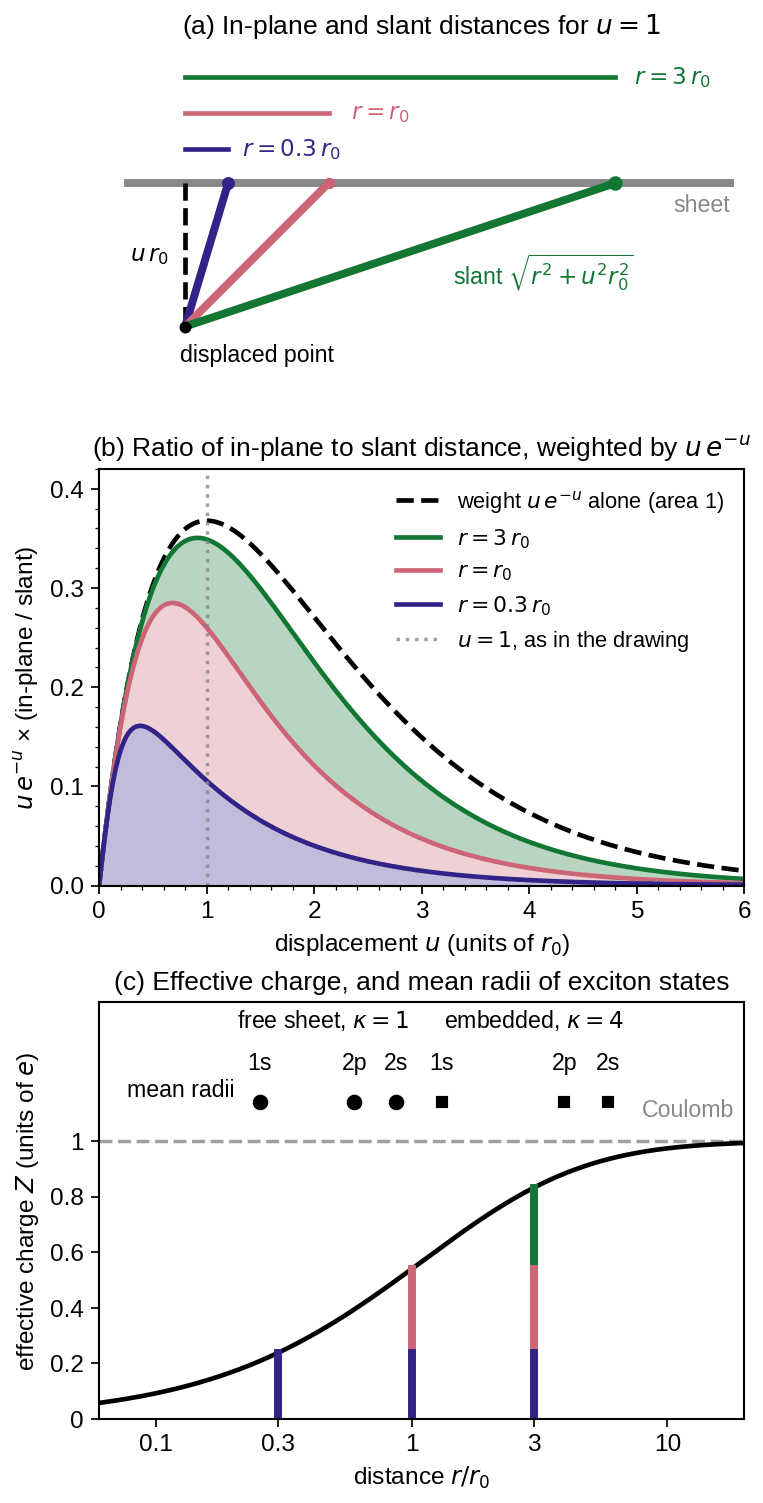

An electron and a hole bound in an atomically thin semiconductor form an exciton. Their attraction polarises the layer, which weakens it by an amount that depends on their separation $r$. One function describes this: the effective charge $Z(r)$, in units of $e$, that would reproduce the actual force by Coulomb's law in the surrounding medium alone.

Panel (a) supplies the geometry. For an ideal sheet of zero thickness, the potential equals a Coulomb potential averaged over fictitious vertical displacements $u r_0$ of one charge, with weight $e^{-u}$. The screening length $r_0$ measures how polarisable the sheet is relative to its surroundings. Compare each horizontal bar with the slant line of the same colour: the two lengths are nearly equal for green and very unequal for blue.

Panel (b) turns this comparison into a sum. Passing from potential to force changes the weight to $u e^{-u}$, and each displacement contributes that weight times the ratio of in-plane to slant distance. On the dotted line, divide the height of the salmon curve by that of the dashed one. The result is close to $1/\sqrt2\approx0.71$, as the 45° slant in (a) requires. The whole area under a solid curve, down to the axis, is $Z$ at that separation.

Panel (c) stacks these areas as coloured bars. The bar at $r=r_0$ stops well below 0.71, because a fraction $2/e\approx0.74$ of the weight lies to the right of the dotted line in (b), where the slants are longer. Joining the bar tops for all separations gives a charge that grows outward. In an atom the opposite happens: inner electrons hide the nucleus from the outer ones. Here the distant partner feels the fuller charge.

The markers show where this matters. They are calculated mean radii for a model exciton, in a free sheet and in one embedded in a medium of dielectric constant $\kappa=4$; only their horizontal positions count. Drop from each to the curve. Between 1s and 2s, $Z$ more than doubles in the free sheet but rises only by about half in the embedded one. A hydrogen series needs a constant $Z$, and in two dimensions it makes the 1s binding energy 9 times that of 2s. The calculated ratios are 2.2 for the free sheet and 4.2 for the embedded one.

Has embedding, then, inflated the exciton? The 1s marker moves from about 0.26 to 1.3 on the axis, a factor of 5. But $r_0$ is inversely proportional to $\kappa$, so the unit of length has shrunk by a factor of 4. The 1s state itself has grown by only about a quarter. It has become more hydrogen-like chiefly because the screening length contracted beneath it.